# Choosing an approximation for transmission past a defect

An electron of energy $E$ moves along a chain with one orbital per site and neighbour hopping of magnitude $t$. One site is shifted in energy by a fixed $U$. For independent, phase-coherent electrons, the exact transmission is

$$T=\frac{s}{s+U^2},\qquad s=4t^2-E^2 .$$

Let $\varepsilon=E+2t$ be the height above the band bottom, so that $s=4t\varepsilon-\varepsilon^2$. Two shortcuts work there:

- **Strong defect:** drop $s$ from the denominator. The relative error is exactly $s/U^2$, which tends to $4t\varepsilon/U^2$.
- **Parabolic band:** replace $s$ by $4t\varepsilon$. Since $T\propto s$ near the bottom, the relative error tends to $4t\varepsilon/s-1\approx\varepsilon/4t$, whatever the defect.

Their ratio is

$$\frac{\text{strong-defect error}}{\text{parabolic error}}\to\frac{16t^2}{U^2}.$$

Close to the band bottom, the strong-defect formula therefore wins once $|U|>4t$.

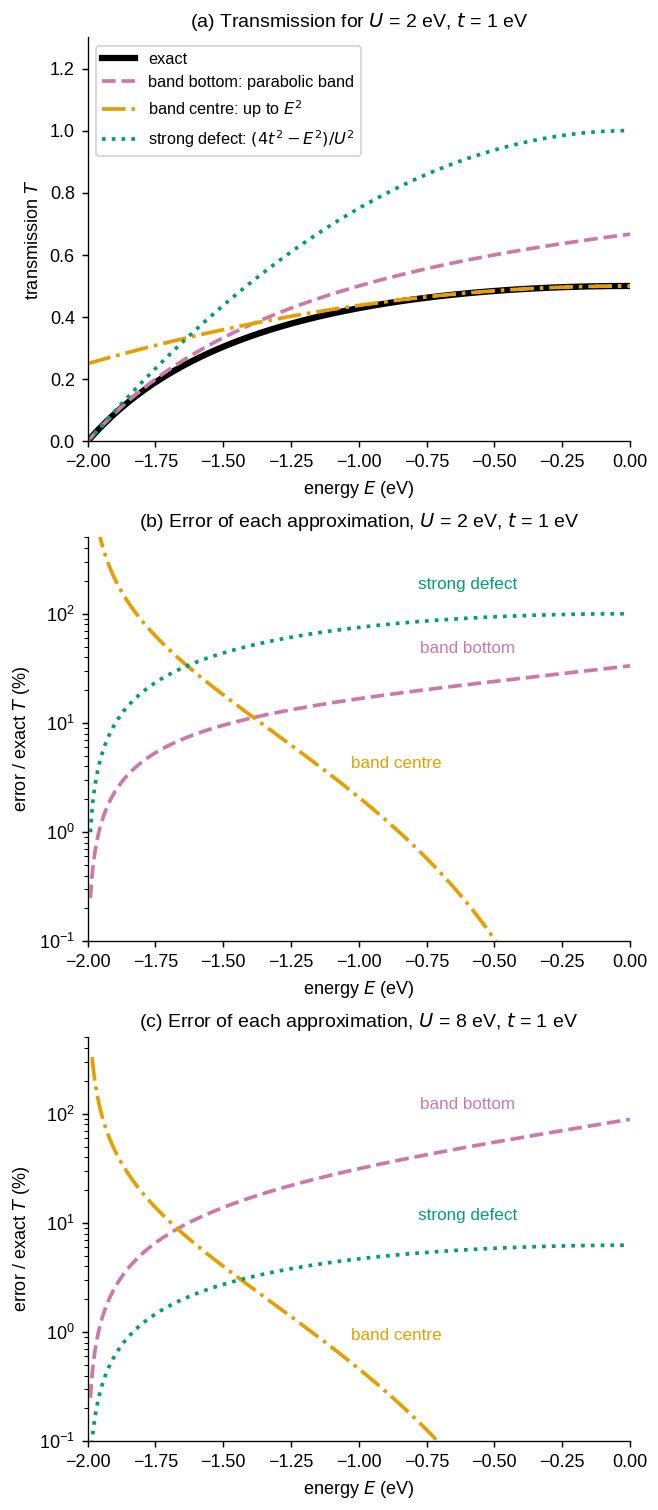

Panels (b) and (c) lie on either side of this threshold, with predicted ratios of 4 and 1/4. Compare the dotted and dashed curves near $E=-1.9$ eV: the vertical gap is nearly the same in both panels, but the order is reversed.

The exact error $s/U^2$ allows a second test, at any energy. From (b) to (c), $U^2$ grows sixteenfold, so the whole dotted curve should drop by that factor. Read its right-hand end in (b), divide by 16, and look for the result in (c).

The third option, an expansion about the band centre, first errs at order $E^4$. It wins towards $E=0$ in both panels, but fails at the bottom, where its value stays finite while $T$ vanishes.

The best recipe is thus a pair: the better bottom formula, then the centre expansion. Switch where the dash-dotted curve meets the lower of the other two. The height of that crossing is the largest error you must accept: about 11% in (b), and clearly less in (c).